Exact incremental modulus of a Maxwell film

STATEMENT

A Maxwell film, such as an oxide or nitride layer so modelled, has shear modulus G, shear viscosity η and relaxation time τ = η/G. Its deviatoric stress is s₀ at the start of a time step Δt. If the deviatoric strain rate is constant during the step and the strain increment is Δe, the deviatoric stress at the end is

s₁ = exp(−Δt/τ) s₀ + 2 G_eff Δe, (1)

G_eff = G (τ/Δt) [1 − exp(−Δt/τ)]. (2)

Equation (1) is the exact solution of the Maxwell law over the step, for every Δt > 0. The step therefore has the form of an elastic step with shear modulus G_eff, acting on an old stress that has been reduced by the factor exp(−Δt/τ).

PREMISES AND CONVENTIONS

P1. Strains and rotations are small, so the time derivative of the stress is taken component by component in fixed axes.

P2. The material is isotropic. The deviatoric strain e and the deviatoric stress s are the trace-free parts of the strain ε and the stress σ:
e = ε − (1/3) tr(ε) I, s = σ − (1/3) tr(σ) I,
where I is the unit tensor. Tensile stress and extension are positive.

P3. The deviatoric response is a spring and a dashpot in series. Both carry the same stress s, and their strains add:
e = e_el + e_v, s = 2G e_el, s = 2η de_v/dt.

P4. G and η are positive and constant during the step.

P5. The strain rate de/dt = r is constant during the step, so Δe = r Δt.

Shear components of e are tensor components. With the engineering shear γ_xy = 2e_xy, the last term of (1) reads G_eff Δγ_xy for the component s_xy.

The abbreviation x = Δt/τ is used throughout. It is the step length in units of the relaxation time.

PROOF

Step 1: the rate equation. Differentiating the sum of strains in P3 gives

de/dt = de_el/dt + de_v/dt.

Since G is constant, the spring law gives de_el/dt = (1/2G) ds/dt. The dashpot law gives de_v/dt = s/(2η). Hence

de/dt = (1/2G) ds/dt + s/(2η).

Multiplication by 2G, together with G/η = 1/τ, yields

ds/dt + s/τ = 2G de/dt. (3)

Step 2: the integrating factor. Let u be the time since the start of the step, so that 0 ≤ u ≤ Δt. The product rule and (3) give

d/du [exp(u/τ) s] = exp(u/τ) [ds/du + s/τ] = 2G exp(u/τ) de/du.

Integration from 0 to Δt gives

exp(Δt/τ) s₁ − s₀ = 2G ∫₀^Δt exp(u/τ) (de/du) du.

Multiplication by exp(−Δt/τ) isolates the new stress:

s₁ = exp(−Δt/τ) s₀ + 2G ∫₀^Δt exp[−(Δt − u)/τ] (de/du) du. (4)

Equation (4) has not yet used P5. Each strain increment contributes to the final stress with a weight that decays with its age Δt − u.

Step 3: constant strain rate. By P5, de/du = r = Δe/Δt leaves the integral. The substitution v = Δt − u gives

∫₀^Δt exp[−(Δt − u)/τ] du = ∫₀^Δt exp(−v/τ) dv = τ [1 − exp(−Δt/τ)].

Therefore

s₁ = exp(−Δt/τ) s₀ + 2G (τ/Δt) [1 − exp(−Δt/τ)] Δe.

The factor multiplying 2Δe is G_eff of (2), which proves (1). The steps from (3) to this line hold for any solution of (3) with initial value s₀, so the solution is also unique. ∎

CONSEQUENCES

Bounds and limits. The modulus can be written as an average:

G_eff/G = [1 − exp(−x)]/x = ∫₀¹ exp(−xw) dw. (5)

For x > 0 the integrand lies between 0 and 1 when 0 < w ≤ 1, and it decreases as x grows. Hence 0 < G_eff < G, and G_eff decreases with the step length. Expansion of the exponential in (5) gives

G_eff = G [1 − x/2 + O(x²)] for x → 0.

If x → 0 at fixed Δe, (1) becomes the elastic update s₁ = s₀ + 2GΔe. In the opposite limit,

G_eff Δt = η [1 − exp(−x)] → η for Δt → ∞.

At fixed strain rate r the new stress then approaches the viscous stress 2ηr. If Δe = 0, equation (1) reduces to pure relaxation, s₁ = exp(−x) s₀.

Approach to the viscous stress. Let s_v = 2ηr. Because 2G_eff Δe = 2ηr [1 − exp(−x)], equation (1) is equivalent to

s₁ − s_v = exp(−x) (s₀ − s_v). (6)

The distance of each component from its viscous value shrinks by a factor between 0 and 1 without changing sign. The update therefore cannot overshoot s_v at any step length.

Independence of subdivision. Divide the step into parts of lengths a and b, with the same r, G and η in both. Applying (6) twice multiplies s₀ − s_v by

exp(−a/τ) exp(−b/τ) = exp[−(a + b)/τ].

This is the factor for a single step of length a + b. Two steps and one step thus give the same final stress, although their values of G_eff differ.

Full stress increment. Add the premise that the volumetric response is elastic with a constant bulk modulus K > 0, and that no thermal strain arises during the step. The mean stress then changes by K tr(Δε). Adding this to the deviatoric change from (1) gives

Δσ = (K − 2G_eff/3) tr(Δε) I + 2G_eff Δε − [1 − exp(−x)] s₀. (7)

The first two terms are an isotropic elastic law with moduli K and G_eff. The last term is known at the start of the step and enters the equilibrium equations as an initial stress. The quadratic form belonging to the elastic part is

K [tr(Δε)]² + 2G_eff Δe:Δe,

where the colon denotes the sum of products of corresponding components. It is positive for every nonzero Δε, because K and G_eff are positive.

The Poisson ratio ν_eff of this elastic part follows from a uniaxial test. Let the axial strain be 1 and both lateral strains be −ν_eff. Zero lateral stress requires

(K − 2G_eff/3)(1 − 2ν_eff) = 2G_eff ν_eff,

and hence

ν_eff = (K − 2G_eff/3)/[2(K + G_eff/3)].

As Δt → ∞, G_eff → 0 and ν_eff → 1/2. The ratio G_eff/K thus tends to zero, while the bulk modulus of the incremental elastic law is K for every step length.

Comparison with backward Euler. Replacing ds/dt in (3) by (s₁ − s₀)/Δt and evaluating s/τ at the new time gives

s₁ᴮᴱ = (s₀ + 2GΔe)/(1 + x).

Subtraction of s_v = 2ηr, with 2GΔe = x s_v, gives

s₁ᴮᴱ − s_v = (s₀ − s_v)/(1 + x).

The difference from the exact result (6) is therefore

s₁ᴮᴱ − s₁ = [1/(1 + x) − exp(−x)] (s₀ − s_v). (8)

For x > 0, exp(x) > 1 + x, so the bracket is positive. Backward Euler leaves the stress too close to its old value relative to s_v. For small x the bracket is x²/2 to leading order.

Error when the strain rate varies. Replace P5 by a rate that is linear within the step:

de/du = r_m + q (u − Δt/2),

with constant tensors r_m and q. The linear part integrates to zero over the step, so Δe = r_m Δt still holds. Equation (4) is exact for this rate. Subtracting (1) from it leaves

δ = 2Gq ∫₀^Δt (u − Δt/2) exp[−(Δt − u)/τ] du = 2Gqτ² g(x),

g(x) = x − (1 + x/2)[1 − exp(−x)].

Here δ is the true stress minus the stress from (1). Direct differentiation gives

g(0) = 0, g′(0) = 0, g″(x) = (x/2) exp(−x).

For x > 0, g″ lies between 0 and x/2. Integrating twice from zero gives 0 < g(x) < x³/12. Each component of the error in one step therefore obeys

|δ| ≤ G |q| Δt³/(6τ). (9)

Now take N equal steps with a linear rate in each, the same G and η in all, and |q| ≤ Q for the component considered. An error present at the start of a step is multiplied by exp(−x) < 1, and the new error δ is added. Starting from the correct stress, the accumulated error after the time t_N = NΔt is at most

N G Q Δt³/(6τ) = G Q t_N Δt²/(6τ).

The update is thus at least second-order accurate for this class of strain histories.

NUMERICAL ILLUSTRATION: A NITRIDE MASK AT 1000 °C

Consider a model silicon nitride mask held at 1000 °C, with an assumed shear modulus G = 100 GPa and an assumed viscosity η = 5 × 10¹³ Pa s at that temperature. The results below belong to this model film.

Let the x axis lie in the film normal to the mask edge, the y axis along the edge and the z axis normal to the film. The prescribed deviatoric strain rate has the components

r_xx = −r_zz = 10⁻⁶ s⁻¹, r_yy = 0,

with zero shear components. The old stress has the same form, with s_xx = −s_zz = 40 MPa and all other components zero. The step lasts Δt = 300 s. By (1), the new stress keeps this form, so the calculation of s_xx determines the whole deviatoric tensor.

The relaxation time and the scaled step are

τ = η/G = 500 s, Δt/τ = 0.600.

The decay factor is exp(−Δt/τ) = 0.549, and (2) gives

G_eff = 75.2 GPa.

The strain increment is Δe_xx = r_xx Δt = 3.00 × 10⁻⁴. The two parts of (1) are

relaxed old stress: 22.0 MPa,
stress from the new strain: 2G_eff Δe_xx = 45.1 MPa.

Their sum is the new stress:

s_xx = 67.1 MPa, s_zz = −67.1 MPa, s_yy = 0.

The viscous stress for this rate is 2ηr_xx = 100 MPa. The new s_xx lies between the old value and this limit, as (6) requires.

Two half steps give the same result. Each has the modulus 86.4 GPa. The first raises s_xx to 55.6 MPa and the second to 67.1 MPa.

Backward Euler over the full step gives 62.5 MPa, which is 4.57 MPa below the exact value, in agreement with (8). Keeping the decay factor but using G in place of G_eff gives 82.0 MPa, which is 14.9 MPa too high, because the strain added during the step is then denied its own relaxation.

The plot below shows the new stress s_xx from these three updates as a function of the length of a single step, with s_xx = 40 MPa at its start, r_xx = 10⁻⁶ s⁻¹ and the same G and η. The exact stress approaches the viscous stress from below, and backward Euler lags behind it at every step length shown. With G in place of G_eff, the stress crosses the viscous value and keeps rising.

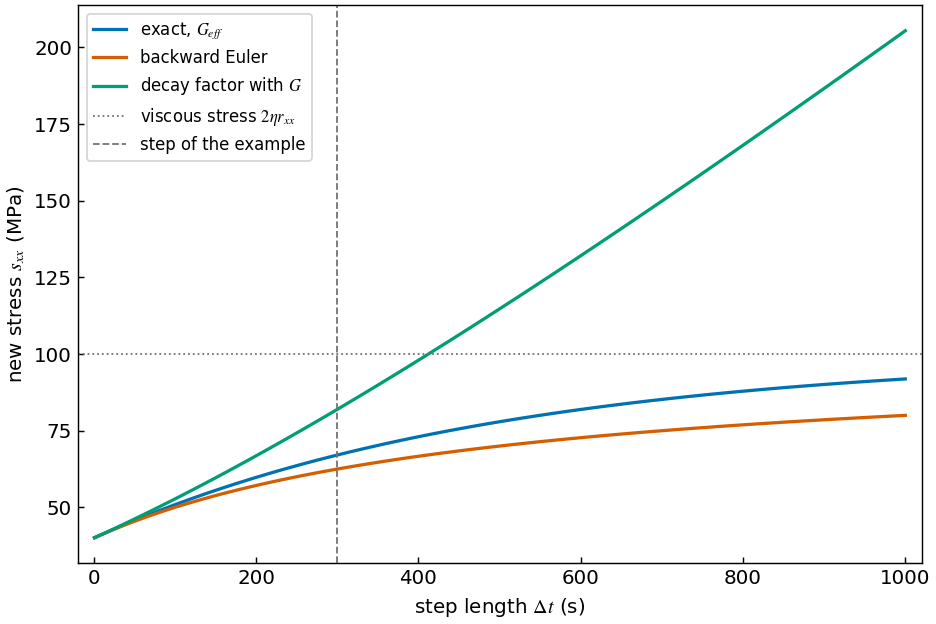

The spring takes up the elastic strain increment (s₁ − s₀)/(2G), whose xx component is 1.35 × 10⁻⁴. The dashpot takes up the remainder, 1.65 × 10⁻⁴. Together they make up the prescribed increment Δe_xx = 3.00 × 10⁻⁴.